# Hermite expansion of a Gaussian product: a sign slip and its repair

## Conventions and model

Lengths are in bohr ($a_0$) and exponents in $a_0^{-2}$. A one-dimensional Cartesian Gaussian with exponent $a>0$, real centre $A$ and integer power $i\ge 0$ is

$$G_i(a,A)=x_A^i\,e^{-a x_A^2},\qquad x_A=x-A .$$

The product $\Omega_{ij}=G_i(a,A)\,G_j(b,B)$ is called an overlap distribution. We want its overlap integral and its dipole integral about an origin $C$,

$$S_{ij}=\int\Omega_{ij}\,dx,\qquad D_{ij}=\int x_C\,\Omega_{ij}\,dx .$$

Integrals run over the whole real line, and $D_{ij}$ carries no charge factor. Differences of centres are written $X_{AB}=A-B$, $X_{PA}=P-A$, and so on. Completing the square gives

$$\Omega_{ij}=K\,x_A^i\,x_B^j\,e^{-p x_P^2},\tag{1}$$

$$p=a+b,\qquad P=\frac{aA+bB}{p},\qquad \mu=\frac{ab}{p},\qquad K=e^{-\mu X_{AB}^2}.$$

The example is a model of one O–H bond of the process gas water. Oxygen sits at $A=0$ and carries a $p_x$ Gaussian. Hydrogen sits on the $x$ axis at $B=R$ and carries an $s$ Gaussian. The assumed parameters are $R$ = 1.8 $a_0$, $a$ = 1.0 $a_0^{-2}$ and $b$ = 0.4 $a_0^{-2}$, and all numerical results belong to this model. They give $p$ = 1.40 $a_0^{-2}$, $X_{PA}=bR/p$ = 0.514 $a_0$ and $K$ = 0.396.

With $r_A$ and $r_B$ the distances from the nuclei, the normalised three-dimensional functions are

$$\chi_p=N_p\,x_A e^{-a r_A^2},\qquad \chi_s=N_s\,e^{-b r_B^2},$$

where $N_p=2\sqrt a\,(2a/\pi)^{3/4}$ and $N_s=(2b/\pi)^{3/4}$. The $y$ and $z$ integrals of their product each give $\sqrt{\pi/p}$. The three-dimensional overlap and dipole integrals are therefore $S=wS_{10}$ and $D=wD_{10}$, with $w=N_pN_s\,\pi/p$.

## The wrong attempt

**This attempt is wrong and ends in a wrong dipole integral.** A tilde marks its functions and results.

**Step 1.** Define Hermite Gaussians as derivatives with respect to the electron coordinate, and take the distribution to be

$$\tilde\Omega_{ij}=\sum_{t=0}^{i+j}E_t^{ij}\tilde\Lambda_t,\qquad \tilde\Lambda_t=\left(\frac{\partial}{\partial x}\right)^t e^{-p x_P^2}.\tag{2}$$

**Step 2.** Take the coefficients from the McMurchie–Davidson recurrence,

$$E_t^{i+1,j}=\frac{1}{2p}E_{t-1}^{ij}+X_{PA}E_t^{ij}+(t+1)E_{t+1}^{ij},\tag{3}$$

with $E_0^{00}=K$ and $E_t^{ij}=0$ for $t<0$ or $t>i+j$. One application gives

$$E_0^{10}=X_{PA}K,\qquad E_1^{10}=\frac{K}{2p}.\tag{4}$$

**Step 3.** Integrate term by term. The function $\tilde\Lambda_0$ has integral $\sqrt{\pi/p}$ and first moment $X_{PC}\sqrt{\pi/p}$ about $C$. The function $\tilde\Lambda_1=-2p\,x_P\,e^{-px_P^2}$ has integral zero and first moment $-\sqrt{\pi/p}$. Hence

$$\tilde S_{10}=E_0^{10}\sqrt{\frac{\pi}{p}},\qquad \tilde D_{10}=\left(-E_1^{10}+X_{PC}E_0^{10}\right)\sqrt{\frac{\pi}{p}}.$$

**Step 4.** Put the origin on oxygen, $C=A$:

$$\tilde D_{10}=K\left(X_{PA}^2-\frac{1}{2p}\right)\sqrt{\frac{\pi}{p}}\qquad\text{(wrong)}.\tag{5}$$

For the model bond this gives $\tilde D=w\tilde D_{10}$ = −0.0631 $a_0$.

## The symptom

Write out the integral that Step 4 claims to have evaluated:

$$D_{10}=\int x_A^2\,e^{-a x_A^2}\,e^{-b x_B^2}\,dx .$$

The integrand is positive everywhere except at $x=A$, so the integral is positive. **The attempt has returned a negative number.** Equation (5) is negative whenever $2pX_{PA}^2<1$, and the model has $2pX_{PA}^2$ = 0.741. Moving both functions to one centre makes $X_{PA}=0$, so this sign test then exposes the slip for any pair of positive exponents.

A second symptom is the position of the node. The true product contains the factor $x_A$ and vanishes at the oxygen nucleus. Equations (2) and (4) give instead

$$\tilde\Omega_{10}=K\,(X_{PA}-x_P)\,e^{-px_P^2},$$

which vanishes at $x=A+2X_{PA}$, a distance of 1.03 $a_0$ along the bond.

Two other checks miss the slip. The overlap comes out right, because the $t=1$ term integrates to zero with either sign. The rule that moving $C$ by $\delta$ changes the dipole integral by $-\delta\,S_{10}$ is also obeyed, because the $E_1^{10}$ term does not contain $C$.

## The faulty line

The fault is the definition in equation (2). The coefficients of recurrence (3) belong to derivatives with respect to the **centre** $P$, taken at fixed $x$ and $p$:

$$\Lambda_t=\left(\frac{\partial}{\partial P}\right)^t e^{-px_P^2}.\tag{6}$$

The Gaussian depends on $x$ and $P$ through $x-P$, so each $\partial/\partial x$ acts as $-\partial/\partial P$. Thus

$$\tilde\Lambda_t=(-1)^t\Lambda_t ,$$

and Step 1 has flipped the sign of every odd-$t$ term. Derivatives with respect to $x$ would need the coefficients $(-1)^tE_t^{ij}$ to represent the same distribution.

## The mended derivation

Start from $\Lambda_1=2p\,x_P\Lambda_0$ and differentiate $t$ times with respect to $P$. Since $\partial x_P/\partial P=-1$, the Leibniz rule gives $\Lambda_{t+1}=2p\,(x_P\Lambda_t-t\Lambda_{t-1})$, or

$$x_P\Lambda_t=\frac{1}{2p}\Lambda_{t+1}+t\,\Lambda_{t-1},\tag{7}$$

where the last term is absent for $t=0$.

Each $\Lambda_t$ is $e^{-px_P^2}$ times a polynomial of degree $t$. By equation (1), $\Omega_{ij}$ is the same Gaussian times a polynomial of degree $i+j$. It therefore has the unique finite expansion

$$\boxed{\Omega_{ij}=\sum_{t=0}^{i+j}E_t^{ij}\Lambda_t},\qquad E_0^{00}=e^{-\mu X_{AB}^2}.\tag{8}$$

Raising $i$ by one multiplies the distribution by $x_A=x_P+X_{PA}$. With equation (7),

$$\Omega_{i+1,j}=\sum_t E_t^{ij}\left(\frac{1}{2p}\Lambda_{t+1}+X_{PA}\Lambda_t+t\,\Lambda_{t-1}\right).$$

Collecting the coefficient of $\Lambda_t$ proves recurrence (3) for the functions (6). Raising $j$ multiplies by $x_B=x_P+X_{PB}$ and gives the same recurrence with $X_{PB}$ in place of $X_{PA}$.

For the integrals, move the $P$ derivatives outside the integral sign, which the Gaussian decay permits:

$$\int\Lambda_t\,dx=\left(\frac{\partial}{\partial P}\right)^t\sqrt{\frac{\pi}{p}}=\delta_{t0}\sqrt{\frac{\pi}{p}},$$

$$\int x_C\Lambda_t\,dx=\left(\frac{\partial}{\partial P}\right)^t (P-C)\sqrt{\frac{\pi}{p}}=\left(X_{PC}\,\delta_{t0}+\delta_{t1}\right)\sqrt{\frac{\pi}{p}}.$$

Here $\delta_{tu}$ is 1 for $t=u$ and 0 otherwise. Inserting equation (8) gives, for positive exponents, real centres and integers $i,j\ge0$,

$$\boxed{S_{ij}=E_0^{ij}\sqrt{\frac{\pi}{p}},\qquad D_{ij}=\left(E_1^{ij}+X_{PC}E_0^{ij}\right)\sqrt{\frac{\pi}{p}}}\tag{9}$$

For the bond, $\Omega_{10}=K(X_{PA}+x_P)\,e^{-px_P^2}$ now vanishes at oxygen. With $C=A$,

$$D_{10}=K\left(X_{PA}^2+\frac{1}{2p}\right)\sqrt{\frac{\pi}{p}},$$

which is positive. Both symptoms are gone.

Compared with the mended distribution $\Omega_{10}$, the wrong $\tilde\Omega_{10}$ is a mirror image about $P$, as the plot along the bond shows for $R$ = 1.8 $a_0$, $a$ = 1.0 $a_0^{-2}$ and $b$ = 0.4 $a_0^{-2}$. The mended curve crosses zero at oxygen and has its positive peak between the nuclei. The wrong curve encloses the same signed area, but it crosses zero at $x$ = 1.03 $a_0$ and has its negative lobe on the hydrogen side.

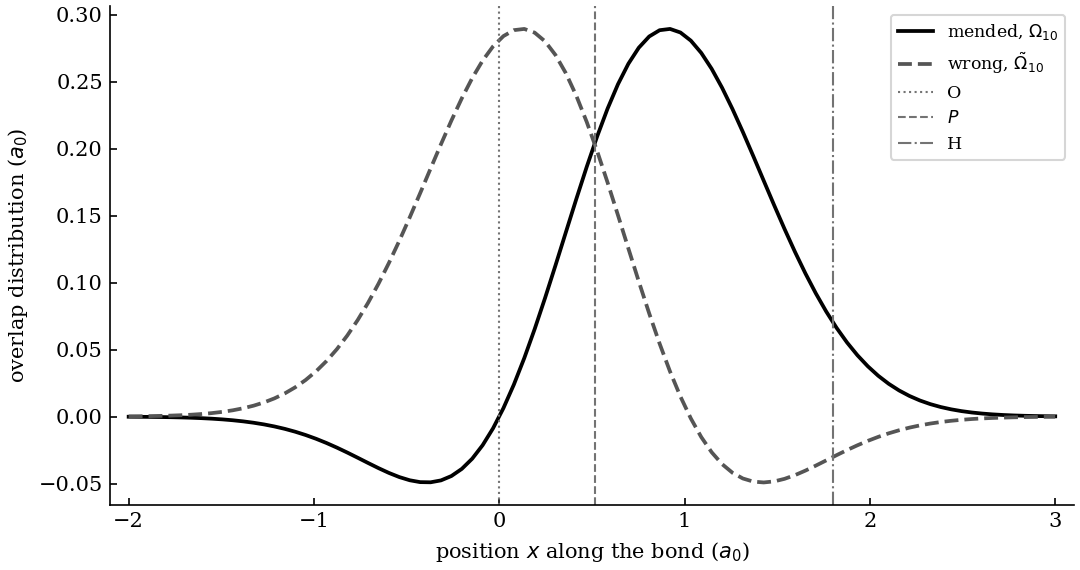

## The size of the error

The function $\Lambda_t$ has parity $(-1)^t$ about $P$, so flipping the odd terms reflects the distribution through $P$:

$$\tilde\Omega_{ij}(x)=\Omega_{ij}(2P-x).$$

The reflection preserves the overlap and moves the centroid $D/S$ to the mirror position. The table gives the model values with the origin on oxygen.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Overlap $S$ | 0.350 | 0.350 |
| Dipole integral $D$ ($a_0$) | −0.0631 | 0.423 |
| Centroid $D/S$ ($a_0$) | −0.180 | 1.21 |
| Node ($a_0$) | 1.03 | 0 |

The true centroid lies between the nuclei, while the wrong one lies on the side of oxygen away from hydrogen. The error in the dipole integral is

$$\Delta D=\tilde D-D=-2wE_1^{10}\sqrt{\frac{\pi}{p}}=-\frac{wK}{p}\sqrt{\frac{\pi}{p}},$$

or −0.486 $a_0$, independent of $C$. Relative to the integral about oxygen, its magnitude is $2/(1+2pX_{PA}^2)$, or 115 %.

To turn this into a dipole moment, place two electrons, each of charge $-e$, in a bond orbital with assumed equal coefficients:

$$\psi=\frac{\chi_p+\chi_s}{\sqrt{2(1+S)}}.$$

The densities $\chi_p^2$ and $\chi_s^2$ are even about their own centres, so the reflection leaves them unchanged. Their first moments about oxygen are 0 and $R$. The electronic dipole moment of the pair about oxygen is then

$$d=-2e\int x_A\,\psi^2\,d^3r=-e\,\frac{R+2D}{1+S}.$$

The mended integral gives $d$ = −4.98 debye, and the wrong one gives −3.15 debye. The nuclear contribution contains no electronic integral and cancels in the difference. At fixed orbital coefficients, the slip therefore shifts the dipole moment of the model bond by $-2e\,\Delta D/(1+S)$ = 1.83 debye along the direction from oxygen to hydrogen, while the density still integrates to two electrons.